## Why do grain boundaries enter the surface term of a film's conductivity?

> My film has thickness $d$, bulk mean free path $\lambda$, $k=d/\lambda$, and a fraction $p$ of specular reflections at both surfaces. I was given
> $$\frac{\rho_0}{\rho}=G(\alpha)-\frac{6(1-p)}{\pi k}\int_0^{\pi/2}\!d\varphi\int_1^\infty\!dt\,\frac{\cos^2\varphi}{H^2}\left(\frac1{t^3}-\frac1{t^5}\right)\frac{1-e^{-ktH}}{1-p\,e^{-ktH}},$$
> $$H=1+\frac{\alpha}{\cos\varphi\sqrt{1-1/t^2}},\qquad G=1-\tfrac32\alpha+3\alpha^2-3\alpha^3\ln(1+1/\alpha).$$
> $G$ already describes the boundaries. Why is $\alpha$ in the integral too? Can a model solved by hand show it, say for a 50 nm metal film at 77 K?

### Answer

Grain boundaries reduce the current that a surface can disturb, and they shorten the distance over which electrons remember the surface. Eight directions of motion are enough to show this.

**Model.** Electrons of speed $v$ move along $\mathbf n=(\pm1,\pm1,\pm1)/\sqrt3$, with the field along $x$ and the film normal along $z$.

- Background scattering, at rate $1/\tau$ with $\lambda=v\tau$, randomises the direction.
- Grain boundaries reverse $n_x$ at rate $\alpha/(2\tau|n_x|)$.
- Surfaces reverse $n_z$ with probability $p$; otherwise they spread electrons evenly over the outgoing directions.

Let $g(z,\mathbf n)$ be the linear response to the field, scaled so that $g=n_x$ in the bulk without boundaries. It is odd in $n_x$, so randomised electrons contribute zero, and reversal of $n_x$ removes $g$ at twice the reversal rate:

$$\lambda n_z\,\partial_z g+Hg=n_x,\qquad H=1+\frac{\alpha}{|n_x|}=1+\sqrt3\,\alpha .$$

For $n_x,n_z>0$, mirror symmetry turns the surface condition into $g(0)=p\,g(d)$. With $u=\sqrt3\,kH$,

$$g(z)=\frac1{\sqrt3\,H}\left[1-\frac{1-p}{1-p\,e^{-u}}\,e^{-uz/d}\right].$$

Averaging over thickness and directions, $\rho_0/\rho=3\langle n_xg\rangle$ gives

$$\boxed{\frac{\rho_0}{\rho}=\frac1H-\frac{1-p}{\sqrt3\,kH^2}\,\frac{1-e^{-u}}{1-p\,e^{-u}}}$$

Grain boundaries enter the surface term in two ways. The prefactor $1/H$ in $g$ reduces the current that the surfaces can disturb, and the disturbance decays over $d/u=\lambda/(\sqrt3H)$, which shrinks as $\alpha$ grows. Together they give the factor $1/H^2$.

**Back to your formula.** Now let $\mathbf n$ cover the whole sphere, with $t=1/|n_z|$ and $|n_x|=\cos\varphi\sqrt{1-1/t^2}$. The same equation holds for each direction, now with $u=ktH$, so each contributes

$$\frac{3n_x^2}{H}-\frac{3(1-p)n_x^2}{ktH^2}\,\frac{1-e^{-ktH}}{1-p\,e^{-ktH}} .$$

The average over directions is $\frac2\pi\int_0^{\pi/2}d\varphi\int_1^\infty dt/t^2$. Its first term is $G(\alpha)$ and its second is your integral. The model replaces this average by the single point $t=\sqrt3$, $\varphi=\pi/4$.

**Numbers.** For a model metal film with $d=$ 50 nm at 77 K, I assume $\lambda=$ 150 nm, $\alpha=$ 1 and $p=$ 0.2. 

| | eight directions | full sphere |
|---|---|---|
| boundaries alone | 0.366 | 0.421 |
| surface term subtracted | 0.154 | 0.124 |
| $\rho_0/\rho$ | 0.212 | 0.297 |

The structure is the same; the values differ because one point stands in for the average.

Now set $H=1$ in the model's surface term, including $u$, but keep $1/H$ in the first term. The result is $\rho_0/\rho=$ −0.319, a negative conductivity. So $\alpha$ must appear in both terms: the surfaces can remove only current that the boundaries have left.

Relative conductivity $\rho_0/\rho$ in the eight-direction model is plotted against $\alpha$, with $d=$ 50 nm, $\lambda=$ 150 nm and $p=$ 0.2 held fixed. With and without $\alpha$ in the surface term, the curves start from the same value at $\alpha=0$. The one with $H=1$ in that term turns negative beyond $\alpha=$ 0.27, while the one with $\alpha$ in both terms stays positive and approaches the result for boundaries alone.

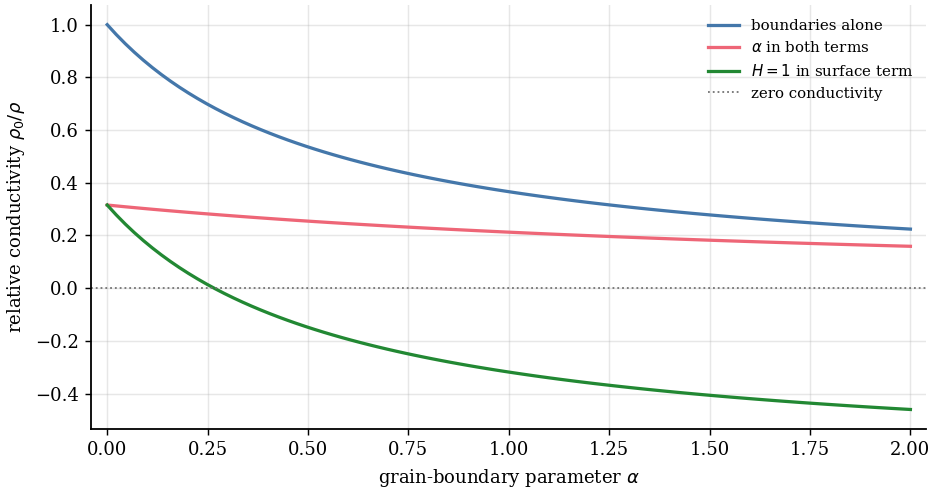

